Partial-wave increments of the double-projector term in V, and their inversion for H⁻

1. Statement

Atomic units are used. Φ(r₁,r₂) is a real, normalised, symmetric S pair function that depends on the two radii and not on the angle θ between the position vectors. Write g₁₂ = 1/r₁₂, λ = l + 1/2 and n = l(l + 1). The operator Π_l projects a function of r₁, r₂ and θ on its component proportional to the Legendre polynomial P_l(cos θ), in which each electron has angular momentum l.

P̂₁ and P̂₂ project electrons 1 and 2 on an orbital basis that is radially complete for every l ≤ L and contains no higher l. On S functions, therefore, P̂₁P̂₂ = Π₀ + … + Π_L. Put N = L + 1. With the linear correlation factor r₁₂, the intermediate V of F12 theory is

V(L) = ⟨Φ|r₁₂(1 − P̂₁P̂₂)g₁₂|Φ⟩ = 1 − Σ_{l≤L} V_l,  V_l = ⟨Φ|r₁₂ Π_l g₁₂|Φ⟩.  (1)

The V_l are the increments of the double-projector term, and they are pure numbers. Let W(u) be the probability density of u = ln(r₂/r₁) in the state Φ, and let W₀ = W(0).

(a) Limit. If W is bounded, and continuous and positive at u = 0, then for large l and L

V_l → −12π² I λ⁻⁴,  V(L) → −4π² I N⁻³,  I = ∫₀^∞ r⁵ Φ(r,r)² dr = W₀/(16π²).  (2)

The arrow means that the ratio of the two sides tends to 1. For a 1s² pair of hydrogen-like orbitals with any exponent, V_l → −(45/128)λ⁻⁴.

(b) Bounds at finite l. Let Φ = φ(r₁)φ(r₂), where φ, φ′ and φ″ are bounded by a decaying exponential. Put W₂ = −W″(0) and W₄ = W⁗(0). Then for l ≥ 1 and L ≥ 0

V_l/m_l = W₀ − W₂x_l + R_l,  0 ≤ R_l ≤ W₄μ_l/24,  (3)

−N(4N² − 1)V(L) = W₀ − W₂/(4N²) + R′,  0 ≤ R′ ≤ W₄/(16N⁴),  (4)

with coefficients that do not depend on the orbital:

m_l = −3/[n(4n − 3)],  x_l = (5n + 3)/(12n²),  μ_l = (7n² + 11n + 3)/(2n⁴).

(c) Second-order energy. Let φ in addition solve the restricted Hartree–Fock equation of a two-electron atom or ion of nuclear charge Z, with orbital energy ε < 0. The increments e_l of the conventional second-order Møller–Plesset energy then obey

e_l = V_l/2 + O(λ⁻⁶),  Σ_{l>L} e_l = V(L)/2 + O(N⁻⁵) = −2π² I N⁻³ + O(N⁻⁵).  (5)

The single function ½(1 − P̂₁P̂₂)r₁₂Φ supplies this N⁻³ tail.

Sections 2 to 4 prove these statements. Sections 5 to 8 use them to infer W₀, W₂ and the tail for H⁻ from rounded increments.

2. Proof of the limit

Let r_< and r_> be the smaller and the larger radius, and t = r_</r_> = exp(−|u|). The coefficient of P_l(cos θ) in the Laplace expansion of g₁₂ is t^l/r_>. Multiply that expansion by r₁₂² = r₁² + r₂² − 2r₁r₂ cos θ and use the recurrence (2l + 1) cos θ P_l = (l + 1)P_{l+1} + l P_{l−1}. The coefficient of P_l in r₁₂ comes out as

a_l = r_> [t^(l+2)/(2l + 3) − t^l/(2l − 1)].  (6)

The angular average of P_l² is 1/(2l + 1). In the product of the two coefficients r_> cancels, so V_l is the expectation value of a function of u:

V_l = ∫ W(u) k_l(u) du,  k_l = κ_{l+1} − κ_l,  κ_l = exp(−2l|u|)/(4l² − 1).  (7)

Integrals over u run over the whole real line. To find W, put r₁ = ρ exp(−u/2) and r₂ = ρ exp(u/2). Then dr₁dr₂ = ρ dρ du and r₁²r₂² = ρ⁴, which gives

W(u) = 16π² ∫₀^∞ ρ⁵ Φ(ρ exp(−u/2), ρ exp(u/2))² dρ.  (8)

W is even, and W₀ = 16π²I.

The sum of the k_l telescopes. Since κ₀ = −1, the sum from 0 to L is 1 + κ_N, and its first term cancels the 1 in (1):

V(L) = −[1/(4N² − 1)] ∫ W(u) exp(−2N|u|) du.  (9)

For l ≥ 1 and even j, the moment ∫ u^j κ_l du equals 2·j!/[(2l)^(j+1)(4l² − 1)]. Taking the difference between l + 1 and l for j = 0, 2 and 4 gives

∫ k_l du = m_l,  ∫ u² k_l du = 2x_l m_l,  ∫ u⁴ k_l du = μ_l m_l.  (10)

For l ≥ 1 the function κ_l decreases with l at every u, so k_l is negative and k_l/m_l is a probability density. Its variance 2x_l tends to zero. By Chebyshev's inequality its weight outside any fixed interval around u = 0 tends to zero too, and the average of a bounded W that is continuous at 0 tends to W₀. Because

m_l = −3/[4(λ² − 1)(λ² − 1/4)],

it follows that V_l → −(3/4)W₀λ⁻⁴ = −12π²Iλ⁻⁴. The same argument, applied to the density N exp(−2N|u|) in (9), gives V(L) → −W₀/(4N³) = −4π²IN⁻³. This proves (2).

For the 1s² pair Φ = (ζ³/π) exp[−ζ(r₁ + r₂)], the integral (8) is

W^(1s)(u) = (15/32) sech⁶(u/2),  (11)

whatever the exponent ζ. Hence W₀ = 15/32, and the coefficient of −λ⁻⁴ is (3/4)(15/32) = 45/128. Differentiation of (11) gives W₂ = 45/64 and W₄ = 225/64.

3. Proof of the bounds

For a product pair, each electron has the density p(s) = 4πr³φ(r)² in the variable s = ln r, and W is its autocorrelation:

W(u) = ∫ p(s)p(s + u) ds = (1/2π) ∫ |p̃(ν)|² cos(νu) dν.  (12)

Here p̃(ν) = ∫ p(s) exp(−iνs) ds. The premises on φ make p, p′ and p″ square integrable, so the second and fourth moments of the non-negative weight |p̃|²/(2π) exist. They are W₂ and W₄. The inequality 0 ≤ cos y − 1 + y²/2 ≤ y⁴/24, used with y = νu, then gives

0 ≤ W(u) − W₀ + W₂u²/2 ≤ W₄u⁴/24.  (13)

Averaging (13) with the density k_l/m_l and using (10) proves (3). Averaging it with N exp(−2N|u|), whose second and fourth moments are 1/(2N²) and 3/(2N⁴), and using (9) proves (4). Four differentiations of (12) also show that |W⁗(u)| ≤ W₄ for every u.

4. Proof of the relation to the second-order energy

Let J and K be the Coulomb and exchange operators of φ. Split the Fock operator as

f = f₀ + (J − K),  f₀ = −½∇² − Z/r + J.

Since Kφ = Jφ, the orbital obeys f₀φ = εφ. Define

D₀ = f₀(1) + f₀(2) − 2ε,  Y = (J − K)₁ + (J − K)₂,  D = D₀ + Y.

The operator inequalities 0 ≤ K ≤ J hold, and the potential J(r) of a spherical charge is largest at the origin. Hence 0 ≤ Y ≤ 2J(0).

The radial kinetic energy and J are non-negative, and Z/r ≤ |ε| + Z²/(4|ε|r²). In a partial wave with n ≥ Z²/|ε| this gives f₀ − ε ≥ n/(4r²) for each electron, and so

D ≥ D₀ ≥ n/(4r₁²).  (14)

Such a partial wave contains no occupied orbital. Its second-order increment is therefore e_l = −⟨h_l|D⁻¹|h_l⟩, with h_l = Π_l g₁₂Φ.

Take the trial function χ_l = ½Π_l r₁₂Φ, for which ⟨χ_l|h_l⟩ = V_l/2. From D₀Φ = 0 and ∇₁²r₁₂ = ∇₂²r₁₂ = 2/r₁₂ one finds

D₀χ_l = −h_l + η_l,  η_l = −½(∂₁a_l ∂₁Φ + ∂₂a_l ∂₂Φ) P_l(cos θ),  (15)

where ∂₁ and ∂₂ are derivatives with respect to r₁ and r₂. The factor ½ in χ_l, which is the coefficient of the singlet cusp condition, makes the first term equal to −h_l.

The Hylleraas principle gives the upper bound e_l ≤ ⟨χ_l|D|χ_l⟩ + 2⟨χ_l|h_l⟩. The inequality D ≥ D₀ gives the lower bound e_l ≥ −⟨h_l|D₀⁻¹|h_l⟩. Inserting (15) in both yields

−⟨η_l|D₀⁻¹|η_l⟩ ≤ e_l − V_l/2 − ⟨χ_l|η_l⟩ ≤ ⟨χ_l|Y|χ_l⟩.  (16)

To estimate the three matrix elements, write (6) and its derivatives as

a_l = −r_> t^l [(1 − t²)/(2l + 3) + 4/(4n − 3)],

∂a_l/∂r_< = −t^(l−1) [(l + 2)(1 − t²)/(2l + 3) + 2/(4n − 3)],

∂a_l/∂r_> = t^l [(l + 1)(1 − t²)/(2l + 3) − 2/(4n − 3)].

The integral of t^(2l)(1 − t²)^j from 0 to 1 is O(λ^(−j−1)). The t integral of a_l² is thus O(λ⁻⁵), and that of a squared derivative is O(λ⁻³). The angular average adds a factor 1/(2l + 1), and the integral over r_> converges by the decay of φ.

It follows that ⟨χ_l|Y|χ_l⟩ ≤ 2J(0)⟨χ_l|χ_l⟩ = O(λ⁻⁶). By (14), ⟨η_l|D₀⁻¹|η_l⟩ ≤ (4/n)⟨η_l|r₁²|η_l⟩ = O(λ⁻⁶). An integration by parts gives

⟨χ_l|η_l⟩ = [1/(16(2l + 1))] ∫ a_l² (∇₁² + ∇₂²)Φ² d³r₁ d³r₂ = O(λ⁻⁶).

So (16) proves the first part of (5), and summation over l > L with (4) proves the second.

Finally, ½(1 − P̂₁P̂₂)r₁₂Φ is the sum of the χ_l with l > L. Since D does not mix partial waves, the Hylleraas functional of this function is the sum of the upper bounds just used, which is V(L)/2 + O(N⁻⁵). It therefore reproduces the N⁻³ term that the orbital basis omits.

5. The inverse problem for H⁻

The following increments were made for the exercise. They belong to a restricted Hartree–Fock orbital of H⁻ in a finite basis of Slater 1s functions, in which all expansion coefficients are positive. They are rounded to seven decimals, so each is in error by at most δ = 5 × 10⁻⁸.

l = 2:  V_l = -0.0085749
l = 4:  V_l = -0.0007327
l = 6:  V_l = -0.0001645
l = 8:  V_l = -0.0000558
l = 10:  V_l = -0.0000238
l = 12:  V_l = -0.0000118

The number of basis functions, their exponents and their coefficients are not given. The tasks are to find W₀, W₂ and I with error bounds, to decide whether the orbital can be a single exponential, and to find V(8), the part of V left beyond a basis with L = 8.

Rescaling all lengths shifts p(s) along s and leaves (12) unchanged. The data therefore determine no length and no individual exponent, and the parameters to be inferred describe the shape of the orbital.

To use (3), a bound on W₄ is needed. Positive expansion coefficients make the density a mixture

φ² = Σ_i q_i γ_i³ exp(−γ_i r)/(8π),  q_i > 0,  Σ_i q_i = 1,

in which each γ_i is a sum of two orbital exponents. Each term contributes to p(s) a copy of the hydrogen-like density, shifted by −ln γ_i. By (12),

W(u) = Σ_{i,j} q_i q_j W^(1s)(u + ln(γ_i/γ_j)).  (17)

The fourth derivative of each term W^(1s) is at most 225/64 in magnitude, by the last result of section 3. Hence W₄ ≤ 225/64, and

0 ≤ R_l ≤ b_l,  b_l = (75/512)μ_l.

6. How the errors carry through

Denote the rounded data by V̂_l. Divide each by m_l and subtract the midpoint of the allowed range of R_l:

z_l = V̂_l/m_l − b_l/2.

By (3), the points (x_l, z_l) lie on a straight line up to bounded errors d_l:

z_l = W₀ − W₂x_l + d_l,  |d_l| ≤ σ_l = δ/|m_l| + b_l/2.  (18)

The first part of σ_l comes from rounding and the second from the remainder in (3). The data give:

l = 2:  x = 0.076389,  z = 0.35108,  δ/|m| = 2.1 × 10⁻⁶,  b/2 = 0.0091,  σ = 0.0091
l = 4:  x = 0.021458,  z = 0.37543,  δ/|m| = 2.6 × 10⁻⁵,  b/2 = 6.9 × 10⁻⁴,  σ = 7.2 × 10⁻⁴
l = 6:  x = 0.010062,  z = 0.37984,  δ/|m| = 1.2 × 10⁻⁴,  b/2 = 1.5 × 10⁻⁴,  σ = 2.7 × 10⁻⁴
l = 8:  x = 0.005835,  z = 0.38162,  δ/|m| = 3.4 × 10⁻⁴,  b/2 = 5.1 × 10⁻⁵,  σ = 3.9 × 10⁻⁴
l = 10:  x = 0.003809,  z = 0.38133,  δ/|m| = 8.0 × 10⁻⁴,  b/2 = 2.1 × 10⁻⁵,  σ = 8.2 × 10⁻⁴
l = 12:  x = 0.002681,  z = 0.38103,  δ/|m| = 0.0016,  b/2 = 1.1 × 10⁻⁵,  σ = 0.0016

For large l the two parts of σ_l tend to (4/3)δλ⁴ and (525/2048)λ⁻⁴. The sum of these leading terms is least at

λ = [(525/2048)/(4δ/3)]^(1/8) = 6.65,

where it equals (175δ/128)^(1/2) = 2.6 × 10⁻⁴. Of the six points, the one with l = 6 has the smallest σ_l. Two more decimals in the data would lower the minimum by a factor of 10 and raise the best λ by a factor of 10^(1/4).

Now take two points (x, z) and (x′, z′) with l < l′, so that x > x′, and with error bounds σ and σ′. The line through them has at abscissa ξ the value

ẑ(ξ) = [(ξ − x′)z + (x − ξ)z′]/(x − x′).

This is linear in z and z′ and reproduces W₀ − W₂ξ when both errors vanish. Its error is the same linear combination of the two errors, and the triangle inequality bounds it by

Δ(ξ) = [|ξ − x′|σ + |x − ξ|σ′]/(x − x′).  (19)

The intercept and the slope give the estimates and their bounds:

Ŵ₀ = (xz′ − x′z)/(x − x′),  |Ŵ₀ − W₀| ≤ (xσ′ + x′σ)/(x − x′),  (20)

Ŵ₂ = (z′ − z)/(x − x′),  |Ŵ₂ − W₂| ≤ (σ + σ′)/(x − x′).  (21)

These are worst-case bounds, and they need no assumption about the statistics of the rounding errors. The sign ± below refers to them.

7. Solution

Equation (20) gives for six pairs (l, l′):

(2, 4):  Ŵ₀ = 0.3849 ± 0.0045
(4, 6):  Ŵ₀ = 0.3837 ± 0.0011
(4, 8):  Ŵ₀ = 0.3839 ± 0.0008
(6, 8):  Ŵ₀ = 0.3841 ± 0.0013
(8, 10):  Ŵ₀ = 0.3808 ± 0.0031
(10, 12):  Ŵ₀ = 0.3803 ± 0.0074

The bound is smallest for (4, 8). It is largest for (10, 12), where the rounding errors are magnified by 1/|m_l| and again by the small difference x − x′. The bounds depend on l, l′ and δ and not on the values of the data, so the pair can be chosen before the data are read. With (4, 8),

W₀ = 0.3839 ± 0.0008,  W₂ = 0.40 ± 0.07,

I = W₀/(16π²) = 0.002431 ± 5.1 × 10⁻⁶.

The point l = 6 did not enter this fit and serves as a check. It differs from the line by |z₆ − ẑ(x₆)| = 1.0 × 10⁻⁴, within the allowed σ₆ + Δ(x₆) = 7.5 × 10⁻⁴.

The coefficient in V_l → −Aλ⁻⁴ is

A = (3/4)W₀ = 0.2880 ± 0.0006.

A single exponential has A = 45/128 = 0.3516 for every exponent. The difference is 110 times the error bound, so no single exponential can have produced the data.

This comparison of the two limits is seen in the plot of −λ⁴V_l against l, which shows the six rounded increments, the fit V_l = m_l(Ŵ₀ − Ŵ₂x_l + b_l/2) through l = 4 and 8, and the single-exponential result from (7) and (11), with l treated as continuous. The data follow the fit as it falls towards A = 0.2880. The single-exponential curve, which is the same for every exponent, lies above all six points and levels off towards 0.3516.

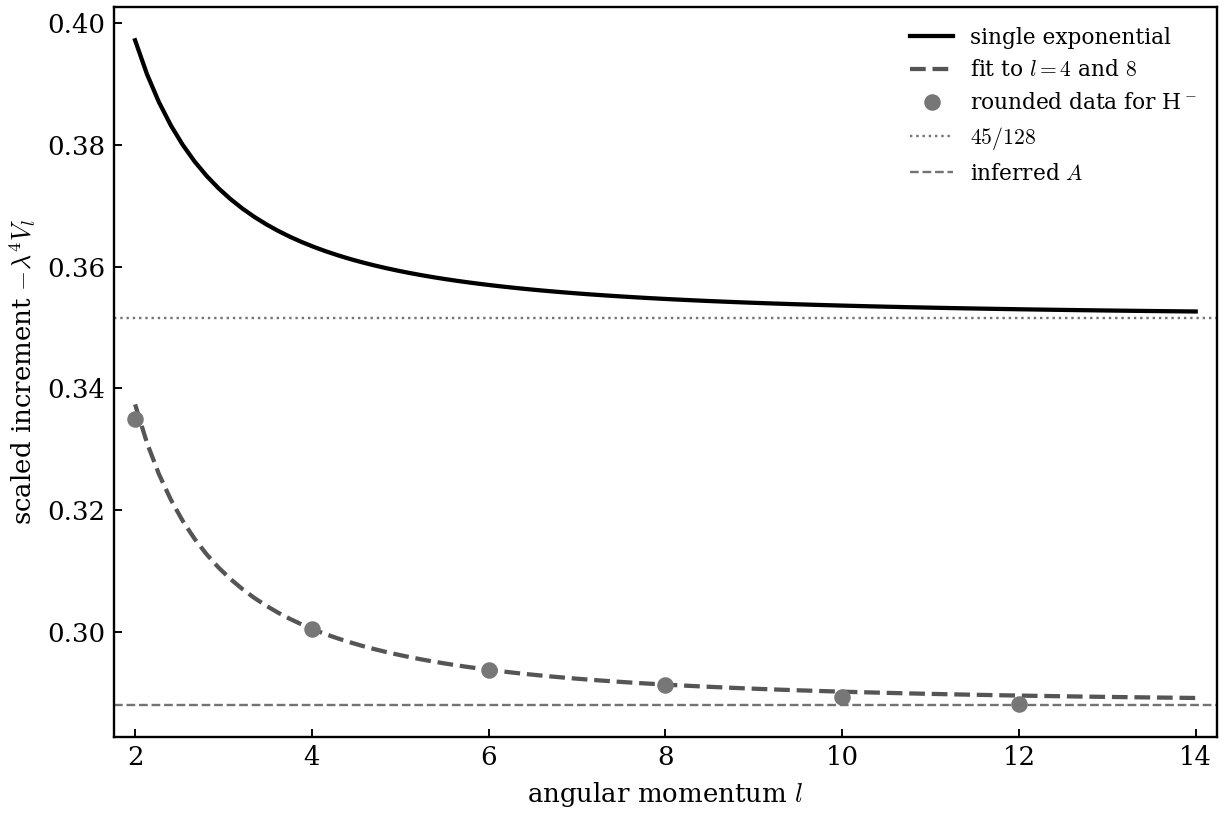

The deficit also limits the spread of the exponents. Every γ_i lies between 2ζ_min and 2ζ_max, where ζ_min and ζ_max are the extreme orbital exponents. Equation (17) at u = 0 then gives W₀ ≥ (15/32) sech⁶[½ ln(ζ_max/ζ_min)], or

ζ_max/ζ_min ≥ exp{2 arcosh[(15/(32W₀))^(1/6)]}.

The right side decreases with W₀. Inserting the upper end of the interval for W₀ shows that ζ_max/ζ_min is at least 1.67.

For the tail, (4) calls for the same line at ξ = 1/(4N²), with a remainder between 0 and b′ = (225/64)/(16N⁴). Centring that remainder gives

V(L) = −[ẑ(ξ) + b′/2 ± (Δ(ξ) + b′/2)]/[N(4N² − 1)].

For L = 8 this is

V(8) = −1.317 × 10⁻⁴ ± 2.1 × 10⁻⁷.

Forming V(8) from (1) would need all nine increments from l = 0 to 8. With the same rounding, its worst-case error would be 9δ = 4.5 × 10⁻⁷, which is larger than the bound obtained here from two increments.

By (5), a solution of the Hartree–Fock equation with the inferred W₀ has a second-order tail with leading term −C(L + 1)⁻³, where

C = 2π²I = W₀/8 = 0.0480 ± 0.0001 hartree.

At L = 8 the term V(L)/2 of (5) amounts to −6.583 × 10⁻⁵ ± 1.0 × 10⁻⁷ hartree.

8. The orbital behind the data

The data were made from the model orbital φ ∝ exp(−ζ₁r) + c exp(−ζ₂r), with assumed exponents ζ₁ = 0.4 and ζ₂ = 1.1. Its density has three terms, with γ_i = 2ζ₁, ζ₁ + ζ₂ and 2ζ₂. The weights q_i are proportional to 1/γ₁³, 2c/γ₂³ and c²/γ₃³. With τ_i = ζ₁², ζ₁ζ₂ and ζ₂², the energy of the doubly occupied orbital for Z = 1 is

E = Σ_i q_i(τ_i − γ_i) + Σ_{i,j} q_i q_j γ_iγ_j(γ_i² + 3γ_iγ_j + γ_j²)/[2(γ_i + γ_j)³].

The first sum is the kinetic energy plus the nuclear attraction, and the second is the electron repulsion. The Hartree–Fock condition in this basis, dE/dc = 0, gives a minimum at c = 3.249 with E = -0.48748 hartree. The increments of section 5 are the integrals (7) with the density (17) of this orbital, and all inferred values are those of this model.

Direct evaluation of (17) and (9) gives

W₀ = 0.38343,  W₂ = 0.358,  V(8) = −1.315 × 10⁻⁴.

The estimates of section 7 differ from these values by 5.1 × 10⁻⁴, 0.039 and 1.4 × 10⁻⁷, each within its bound. The model has W₄ = 1.01, below the limit 225/64 used for the remainders, and its exponent ratio 2.75 lies above the inferred lower limit 1.67.